# Exterior complex scaling in dissociative attachment: limits of the matching and truncation errors

## 1. Premises and dimensionless groups

I describe the nuclear motion in e + H₂ → H + H⁻ by one s-wave equation with a local complex potential. The internuclear distance is $r$, the anion curve $V(r)$ is measured from the H + H⁻ threshold, and $\Gamma(r)\ge0$ is its autodetachment width. With reduced mass $\mu$, fragment energy $E=\hbar^2k^2/2\mu$ and time factor $e^{-iEt/\hbar}$,

$$-\psi''+(U-k^2)\psi=s(r),\qquad U=\frac{2\mu}{\hbar^2}\left(V-\frac{i\Gamma}{2}\right).\tag{1}$$

The source $s$ stands for the capture of the electron. I require $\psi=0$ at an inner radius $r_c$. The functions $U$ and $s$ are tabulated on $r_c<r<a$, with a bounded interpolation that need not be analytic. Both vanish for $r>a$ until Section 7 adds a tail to $U$. The physical solution is $\psi=Ae^{ik(r-a)}$ beyond $a$, and the dissociation flux is $J=\hbar k|A|^2/\mu$.

Let $u$ solve the source-free equation with $u(r_c)=0$ and $u'(r_c)=1$. Beyond the table,

$$u=\frac{g\,e^{ik(r-a)}-f\,e^{-ik(r-a)}}{2ik},\qquad f=u'(a)-iku(a),\quad g=u'(a)+iku(a).\tag{2}$$

For $k\ne0$, $f$ and $g$ cannot vanish together, since $u(a)=u'(a)=0$ would make $u$ vanish everywhere. Multiplying (1) by $u$ and integrating by parts gives $A=f^{-1}\int_{r_c}^a us\,dr$.

I write $S=g/f$ for the amplitude with which the table returns an incoming wave. For real $k>0$, $(\mathrm{Im}\,u^*u')'=|u|^2\,\mathrm{Im}\,U\le0$, and beyond $a$ we have $\mathrm{Im}\,u^*u'=(|g|^2-|f|^2)/4k$. Hence $|S|\le1$.

The contour follows the real axis up to $R_0\ge a$, with $r=R_0+x$ for $x<0$, and then turns:

$$r=R_0+xe^{i\theta},\qquad x\ge0,\quad 0<\theta<\pi/2.$$

The table is thus evaluated at real $r$. I denote the margin $R_0-a$ by $D$, the position of a wall by $x=L$, and the grid step by $h$. Complex wave numbers are $k=|k|e^{-i\beta}$ with $0\le\beta<\pi/2$.

The free equation contains the single length $1/|k|$. A dimensionless property of the exterior therefore depends on $|k|L$, $|k|D$, $|k|h$, $\theta$ and $\beta$, and the mass and energy enter through $k$.

I measure each defect of the exterior by a reflection amplitude $\rho$. If the wave arriving at the corner is $e^{ik(r-R_0)}+\rho e^{-ik(r-R_0)}$, and the exterior imposes the logarithmic derivative $Y=\psi'/\psi$ there, then

$$\rho=\frac{ik-Y}{ik+Y}.\tag{3}$$

## 2. Matching at the corner

Put $\phi(x)=\psi(r(x))$. Beyond $a$ the function $\psi$ is a sum of exponentials, so it has one complex derivative $d\psi/dr$ whatever the direction of approach to $R_0$. The factor $dr/dx$ changes from $1$ to $e^{i\theta}$, and the chain rule gives

$$\phi(0^+)=\phi(0^-),\qquad \phi'(0^+)=e^{i\theta}\phi'(0^-).\tag{4}$$

The derivative in $x$ jumps by the factor $e^{i\theta}$. For $x>0$ the equation reads $-e^{-2i\theta}\phi''=k^2\phi$, with the outgoing solution $\exp(ikxe^{i\theta})$. Condition (4) turns its logarithmic derivative $ike^{i\theta}$ into $Y=ik$, so the corner has $\rho=0$ at every $k$ and $\theta$.

To find what the jump is worth, I leave it out and make $\phi'$ continuous. Then $Y=ike^{i\theta}$, and (3) gives

$$\rho_{\rm c}=\frac{1-e^{i\theta}}{1+e^{i\theta}}=-i\tan\frac\theta2.\tag{5}$$

Its modulus is $(\theta/2)(1+\theta^2/12+\dots)$ at small angles and tends to $1$ as $\theta\to\pi/2$. No length appears in (5), so this error survives on an infinite contour and at zero grid step.

## 3. The infinite contour

A Siegert state is a source-free solution that is purely outgoing, which by (2) means $f(k_s)=0$. On the contour the outgoing wave has the modulus

$$\left|e^{ik(r-a)}\right|=e^{|k|D\sin\beta}\,e^{-|k|x\sin(\theta-\beta)}.\tag{6}$$

It grows along the real margin and, for $\theta>\beta$, decays along the ray. The incoming wave has the reciprocal modulus. For $\theta>\beta$, square integrability in $x$ therefore removes the incoming term of (2), and the eigenvalue condition is $f(k)=0$.

The function $f$ is built from the table and contains neither $R_0$ nor $\theta$. The eigenvalues $E_s=\hbar^2k_s^2/2\mu$ are consequently independent of both, provided that $R_0\ge a$, $\theta>\beta$ and the contour is infinite. For $\theta<\beta$ square integrability demands $g=0$ instead, and the Siegert state is missing from the spectrum. At real $k$ every allowed angle selects the outgoing wave, so $A$ is also independent of $R_0$ and $\theta$.

## 4. The wall at real wave number

With $\phi(L)=0$ the exterior solution is $\sin[ke^{i\theta}(L-x)]$. Condition (4) gives $Y=-k\cot(kLe^{i\theta})$, and (3) becomes

$$\rho_L=-\exp\left(2ikLe^{i\theta}\right),\qquad |\rho_L|=e^{-2\lambda},\quad \lambda=kL\sin\theta\quad(k\text{ real}).\tag{7}$$

The exponent counts the decay on the way to the wall and again on the way back. In terms of energy,

$$|\rho_L|=e^{-\sqrt{E/E_L}},\qquad E_L=\frac{\hbar^2}{8\mu L^2\sin^2\theta}.\tag{8}$$

For $E\ll E_L$ the reflection is nearly total, $|\rho_L|=1-2\lambda+2\lambda^2-\dots$. For $E\gg E_L$ it is exponentially small. I place the crossover at $E_L$, where $\lambda=1/2$. The reflection (5) from a missing jump exceeds that of the wall for $E>E_L\ln^2\cot(\theta/2)$.

At small angles $2\lambda=2kL\theta(1-\theta^2/6+\dots)$, so for $kL\gg1$ absorption sets in at $\theta\approx1/2kL$. At the other end, $2\lambda=2kL[1-(\pi/2-\theta)^2/2+\dots]$, and further rotation brings a gain of second order.

### Error of the flux

I introduce the complex distance from the end of the table to the wall, and the round-trip factor:

$$z=D+Le^{i\theta},\qquad w=e^{2ikz}.$$

The solution with a wall differs from the physical one by a multiple of $u$. Beyond $a$ it is

$$\psi_L=Ae^{ik(r-a)}+B\left[Se^{ik(r-a)}-e^{-ik(r-a)}\right].$$

Setting $\psi_L=0$ at $r=a+z$ gives $B=Aw/(1-Sw)$. The outgoing amplitude is then $A/(1-Sw)$, and the incoming one is $-w$ times that. The three parameters $R_0$, $L$ and $\theta$ have entered through the single number $z$. The net flux at $R_0$ obeys

$$\frac{J_L}{J}=\frac{1-|w|^2}{|1-Sw|^2}.\tag{9}$$

The source has cancelled. Since $|S|\le1$ and $|w|=e^{-2\lambda}$, the quantity $|1-Sw|$ lies between $1-|w|$ and $1+|w|$. For any table that meets the premises,

$$\tanh\lambda\le\frac{J_L}{J}\le\coth\lambda.\tag{10}$$

**Large $\lambda$.** Equation (9) becomes $1+2\,\mathrm{Re}(Sw)+O(|w|^2)$, and the bounds become $1\mp2e^{-2\lambda}$. The flux error is of first order in the reflected amplitude. It oscillates with $R_0$ with period $\pi/k$, and its envelope does not depend on $R_0$. A table that absorbs everything has $S=0$ and leaves the second-order error $-e^{-4\lambda}$.

**Small $\lambda$.** The bounds open to $\lambda(1-\lambda^2/3+\dots)$ and $\lambda^{-1}(1+\lambda^2/3+\dots)$. To find the threshold behaviour between them, I suppose $u'(a)\ne0$ at $k=0$ and define the complex length $\ell=u(a)/u'(a)$ there. Then $S=1+2ik\ell+O(k^2)$, so $1-Sw\simeq-2ik(z+\ell)$, while $1-|w|^2\simeq4kL\sin\theta$. As $k\to0$,

$$\frac{J_L}{J}\simeq\frac{k_{\rm t}}{k},\qquad k_{\rm t}=\frac{L\sin\theta}{|z+\ell|^2}.\tag{11}$$

If $\int us\,dr$ has a finite nonzero limit at threshold, $J$ is proportional to $k$, whereas $J_L$ tends to a constant. For the ratio $J_L/J$ the limits $k\to0$ and $L\to\infty$ do not commute: by (11) it diverges as $k\to0$ at fixed $L$, and by (10) it tends to $1$ as $L\to\infty$ at fixed $k$. The asymptote (11) passes through unity at $k=k_{\rm t}$.

## 5. The wall at a Siegert eigenvalue

With a wall the eigenvalue condition is $u(a+z)=0$, or

$$f(k)=g(k)\,e^{2ikz}.\tag{12}$$

Let $k_s$ be a simple zero of $f$. I expand (12) about it, taking the shift $\delta k$ small enough that $|z\,\delta k|\ll1$ and that $f/g$ is linear across it. To first order,

$$\delta k=\mathcal R\,e^{2ik_sz},\qquad \mathcal R=\frac{g(k_s)}{f'(k_s)},\qquad \delta E=\frac{\hbar^2k_s}{\mu}\,\delta k.\tag{13}$$

Here $f'=df/dk$, and $\mathcal R$ is the residue of $S$. The size of the shift is

$$|\delta k|=|\mathcal R|\exp\left\{-2|k_s|\left[L\sin(\theta-\beta)-D\sin\beta\right]\right\}.\tag{14}$$

Truncation thus restores a dependence on $R_0$ and $\theta$. I read its limits one parameter at a time.

**Margin.** Each addition of $D_*=1/(2|k_s|\sin\beta)$ to $D$ multiplies the error by $e$. For $D\ll D_*$ the margin contributes the factor $1+D/D_*+\dots$. For $D\gg D_*$ the factor is large, and holding the error fixed takes an extra length $\sin\beta/\sin(\theta-\beta)$ of ray per unit of margin. At fixed $L$ and $\theta$, (14) is smallest for $R_0=a$.

**Narrow resonance.** For small $\beta$ the exponent in (14) is

$$-2|k_s|L\sin\theta+2\beta|k_s|(D+L\cos\theta)+O(\beta^2).$$

The real-$k$ law (7) serves as an estimate of the exponential factor while $\beta\ll1/[2|k_s|(D+L\cos\theta)]$.

**Broad resonance.** A tolerance $|\delta k|\le\Delta$ requires

$$L\ge\frac{1}{\sin(\theta-\beta)}\left[\frac{1}{2|k_s|}\ln\frac{|\mathcal R|}{\Delta}+D\sin\beta\right].\tag{15}$$

The length grows logarithmically as the tolerance shrinks, and diverges as $1/(\theta-\beta)$ when $\beta$ approaches $\theta$.

**Length of the ray.** Taking the logarithm of (12) gives $kz=m\pi+(i/2)\ln S$ with integer $m$. Roots for which $|\ln S|\ll|m|$ lie near the ray $\arg k=-\arg z$ and form the discretised continuum. Its angle has the limits

$$\arg z\simeq\frac LD\sin\theta\quad(L\ll D),\qquad \arg z\simeq\theta-\frac DL\sin\theta\quad(L\gg D).$$

This ray passes over $k_s$ when $\arg z=\beta$, which happens at

$$L_{\rm u}=\frac{D\sin\beta}{\sin(\theta-\beta)}.$$

At the same length the exponent in (14) changes sign. On a finite contour, the condition for $|w|<1$ is therefore $\arg z>\beta$.

## 6. The grid step

I return to real $k$ and place nodes along the contour, with node $0$ at $R_0$ and $D\ge h$. The steps in $r$ are $h_-=h$ inside and $h_+=he^{i\theta}$ outside. At the corner I use the three-point equation

$$\frac{\psi_1-\psi_0}{h_+}-\frac{\psi_0-\psi_{-1}}{h_-}+\frac{h_++h_-}{2}\,k^2\psi_0=0,\tag{16}$$

which reduces to the derivative condition in (4) as $h\to0$. Elsewhere the same formula holds with equal steps.

Let $\eta=kh<2$. The grid waves are $\psi_j=e^{ipj}+\rho_he^{-ipj}$ inside and $(1+\rho_h)e^{iqj}$ outside, with $2\sin(p/2)=\eta$ and $2\sin(q/2)=\eta e^{i\theta}$ on the principal branch. When I insert them in (16), the cosine parts cancel the $k^2$ term. What remains is $c_+(1+\rho_h)=c_-(1-\rho_h)$, where $c_\pm=\sqrt{1-k^2h_\pm^2/4}$. Thus

$$\rho_h=\frac{c_--c_+}{c_-+c_+}=\frac{\eta^2\left(e^{2i\theta}-1\right)}{4(c_-+c_+)^2}.\tag{17}$$

Expanding the roots for a fine grid gives

$$|\rho_h|=\frac{\eta^2\sin\theta}{8}\left[1+\frac{\eta^2\cos^2\theta}{4}+O(\eta^4)\right].\tag{18}$$

In the coarse limit $\eta\to2$, $c_-$ vanishes and $\rho_h\to-1$.

A wall at node $N=L/h$ reflects with $\rho_L=-e^{2iqN}$. Since $q=\eta e^{i\theta}+\eta^3e^{3i\theta}/24+\dots$, the grid multiplies $\lambda$ by $1+\eta^2\sin3\theta/(24\sin\theta)$. With both defects present, the corner equation reads $c_-(1-\rho)/(1+\rho)=c_+(1-\rho_L)/(1+\rho_L)$, so that

$$\rho=\frac{\rho_h+\rho_L}{1+\rho_h\rho_L}.$$

The two amplitudes add when both are small.

The wall reflection falls with $k$ and the grid reflection rises. Equating their leading forms, with $\eta=\lambda/(N\sin\theta)$, gives $\lambda e^\lambda=N\sqrt{8\sin\theta}$. In terms of the principal branch $W$ of the Lambert function, the crossover and the common value of the two reflections are

$$\lambda_\times=W\left(N\sqrt{8\sin\theta}\right),\qquad E_\times=4\lambda_\times^2E_L,\qquad |\rho_\times|=\frac{\lambda_\times^2}{8N^2\sin\theta}.\tag{19}$$

The wall dominates below $E_\times$ and the grid above it. Although the wall error is exponential in $L$, the crossover error falls as $N^{-2}$ times the square of a logarithm.

Now I ask that each reflection stay below $\varepsilon$ over a window $k_{\min}\le k\le k_{\max}$. I take $8\varepsilon\ll\sin\theta$, so that the leading term of (18) applies. The slowest wave fixes the length and the fastest fixes the step:

$$L=\frac{\ln(1/\varepsilon)}{2k_{\min}\sin\theta},\qquad h=\frac{1}{k_{\max}}\sqrt{\frac{8\varepsilon}{\sin\theta}},\qquad N=\sqrt{\frac{E_{\max}}{E_{\min}}}\;\frac{\ln(1/\varepsilon)}{\sqrt{32\,\varepsilon\sin\theta}}.\tag{20}$$

For a fixed energy window, $L$ and $h$ both scale as $\mu^{-1/2}$, and $N$ is independent of the mass. A larger angle lowers $N$, because the gain in $L$ outweighs the loss in $h$.

## 7. A tail beyond the table

I now let the curve continue for $r>a$ as a polarisation tail $V=-C/r^4$. Then $U=-b^2/r^4$, with the new length $b=\sqrt{2\mu C}/\hbar$. Writing the outgoing solution as $e^{ikr}\chi(r)$ gives $\chi''+2ik\chi'=U\chi$. With $\chi\to1$ at infinity, this is equivalent to

$$\chi(r)=1+\int_r^\infty\frac{e^{2ik(r'-r)}-1}{2ik}\,U(r')\chi(r')\,dr'.\tag{21}$$

Along a ray with $\theta>\beta$ the kernel is bounded and $U$ is integrable, so the iteration of this Volterra equation converges. The tail is analytic for $\mathrm{Re}\,r>0$ and falls as $r^{-4}$. By Cauchy's theorem I can turn the ray within $\beta<\theta<\pi/2$, or move its corner along the real axis beyond $a$, without changing $\chi$. The independence found in Section 3 therefore persists when the tail is evaluated at complex $r$.

If I keep the tail up to $R_0$ and drop it on the ray, I impose $\rho=0$ where the true solution has some value $\rho_T$. For real $k$ the kernel is bounded by $1/k$, so first order in $U$ applies when $b^2/(3kR_0^3)\ll1$. To that order $Y=ik+\chi'(R_0)$, with $\chi'(R_0)=-\int_0^\infty e^{2ikt}U(R_0+t)\,dt$. Equation (3) gives

$$\rho_T=\frac{ib^2}{2kR_0^3}\int_0^\infty\frac{e^{2ikR_0\tau}}{(1+\tau)^4}\,d\tau.\tag{22}$$

For $kR_0\ll1$ I expand the exponential and use the moments $1/3$ and $1/6$ of $(1+\tau)^{-4}$. Together with the first-order condition, this regime needs $R_0\gg b$. For $kR_0\gg1$ I integrate by parts twice. The results are

$$\rho_T\simeq\frac{ib^2}{6kR_0^3}\,(1+ikR_0)\quad(kR_0\ll1),\qquad \rho_T\simeq-\frac{C}{4ER_0^4}\left(1-\frac{2i}{kR_0}\right)\quad(kR_0\gg1).\tag{23}$$

The leading moduli cross at $kR_0=3/2$. In the second regime the error is a quarter of the ratio of the discarded potential to the energy. Keeping it below $\varepsilon$ requires

$$R_0\ge R_T=\left(\frac{C}{4\varepsilon E}\right)^{1/4},\tag{24}$$

which does not contain the mass.

## 8. Numbers for a model of H + H⁻

I give each fragment the mass 1.008 amu, so that $\mu$ = 0.504 amu. The model table has a single step, and all its parameters are assumed: a hard core at $r_c$ = 0.5 Å, an end at $a$ = 2.5 Å, and between them $V$ = −0.5 eV and $\Gamma$ = 0.1 eV. Results that involve the table belong to this model. I choose $\theta=\pi/6$, $R_0$ = 3 Å, $L$ = 4 Å and $h$ = 0.01 Å, which makes $N$ = 400.

With $d=a-r_c$ and $K^2=k^2-U$, the regular solution is $u=K^{-1}\sin K(r-r_c)$. Hence

$$S=\frac{K\cot Kd+ik}{K\cot Kd-ik}.$$

### Reflection and flux

The table lists the reflections (7) and (17), and the flux ratio (9) at zero grid step between its bounds (10). There is no tail here.

| $E$ (meV) | $\lambda$ | $\lvert\rho_L\rvert$ | $\lvert\rho_h\rvert$ | $\tanh\lambda$ | $J_L/J$ | $\coth\lambda$ |
|---|---|---|---|---|---|---|
| 0.1 | 0.311 | 0.537 | 1.51 × 10⁻⁷ | 0.3010 | 0.7672 | 3.3227 |
| 1 | 0.982 | 0.140 | 1.51 × 10⁻⁶ | 0.7540 | 0.8121 | 1.3263 |
| 10 | 3.11 | 0.00201 | 1.51 × 10⁻⁵ | 0.9960 | 1.0031 | 1.0040 |
| 100 | 9.82 | 2.95 × 10⁻⁹ | 1.51 × 10⁻⁴ | 1.0000 | 1.0000 | 1.0000 |

The wall begins to absorb at $E_L$ = 0.259 meV, and the threshold asymptote (11) passes through unity at 0.0413 meV. The wall and grid reflections cross at $E_\times$ = 26.6 meV, where each is 4.00 × 10⁻⁵. The wall therefore dominates in the first three rows and the grid in the last. Omitting the derivative jump would reflect an amplitude of 0.268, more than the wall does at any energy above 0.450 meV.

The wall reflection, nearly total well below $E_L$, falls ever more steeply until it meets the rising grid reflection at $E_\times$, where the larger of the two is least. The figure shows both, from (7) and (17), against energy for $\theta=\pi/6$, $L$ = 4 Å and $h$ = 0.01 Å. The grid reflection grows in proportion to $E$, as (18) predicts, and stays far below the constant level (5) of an omitted jump.

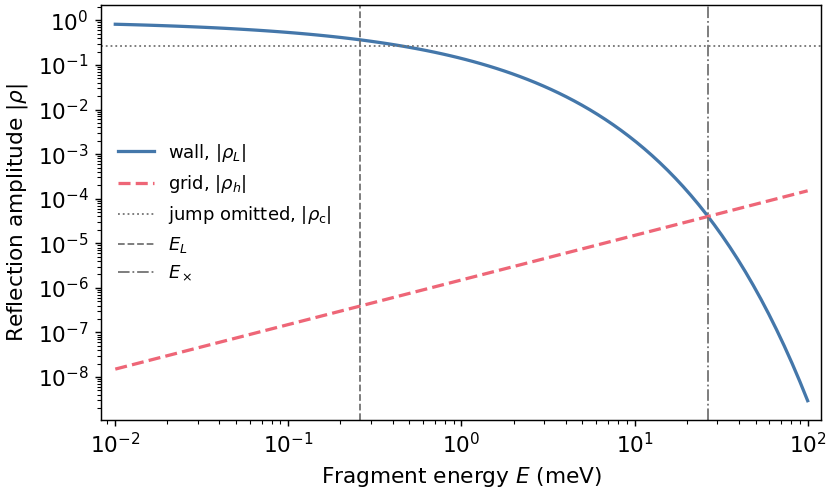

### A Siegert state

For the step, $f=0$ reads $K\cot Kd=ik$, or

$$Kd=\left(n+\tfrac12\right)\pi-\frac i2\ln\frac{K+k}{K-k}.$$

At such a zero, $g=2iku(a)$. Differentiating with $dK/dk=k/K$ gives $f'=u(a)\,U(kd+i)/K^2$, so

$$\mathcal R=\frac{2ikK^2}{U(kd+i)}.$$

I take $n$ = 8 with the principal logarithm and solve by Newton iteration. The state has $\mathrm{Re}\,E_s$ = 0.232 eV and a width $-2\,\mathrm{Im}\,E_s$ = 0.171 eV. Its other parameters are $|k_s|$ = 7.72 Å⁻¹, $\beta$ = 0.177 rad and $|\mathcal R|$ = 1.47 Å⁻¹. The crossover lengths are $D_*$ = 0.369 Å and $L_{\rm u}$ = 0.259 Å.

For a short ray of 1.5 Å, (13) gives $|\delta E|$ = 0.140 meV, and solving (12) directly gives 0.139 meV. The two complex shifts $\delta k$ differ by 1.1 percent. At $L$ = 4 Å the first-order shift is 2.81 × 10⁻⁷ meV.

For an energy tolerance of 0.001 meV, (15) asks for $L$ = 1.09 Å at $\theta=\pi/3$, 2.44 Å at $\pi/6$ and 9.77 Å at $\pi/12$.

### An energy window and the tail

I require $\varepsilon$ = 0.001 from 10 meV to 1 eV at $\theta=\pi/6$. Equation (20) gives $L$ = 4.45 Å and $h$ = 0.00815 Å, or about 546 steps on the ray.

Finally I add a tail with an assumed $C$ = 4 eV Å⁴, for which $b$ = 31.1 Å. Dropping it on the ray with the same tolerance at the bottom of the window requires $R_T$ = 17.8 Å. There $kR_T$ = 27.6 and $b^2/(3kR_T^3)$ = 0.037, so both premises of (24) are met. Moving the corner from 3 Å out to $R_T$ adds about 1800 real steps, more than three times the number on the ray. Evaluating the tail at complex $r$ removes the error (22) without moving the corner.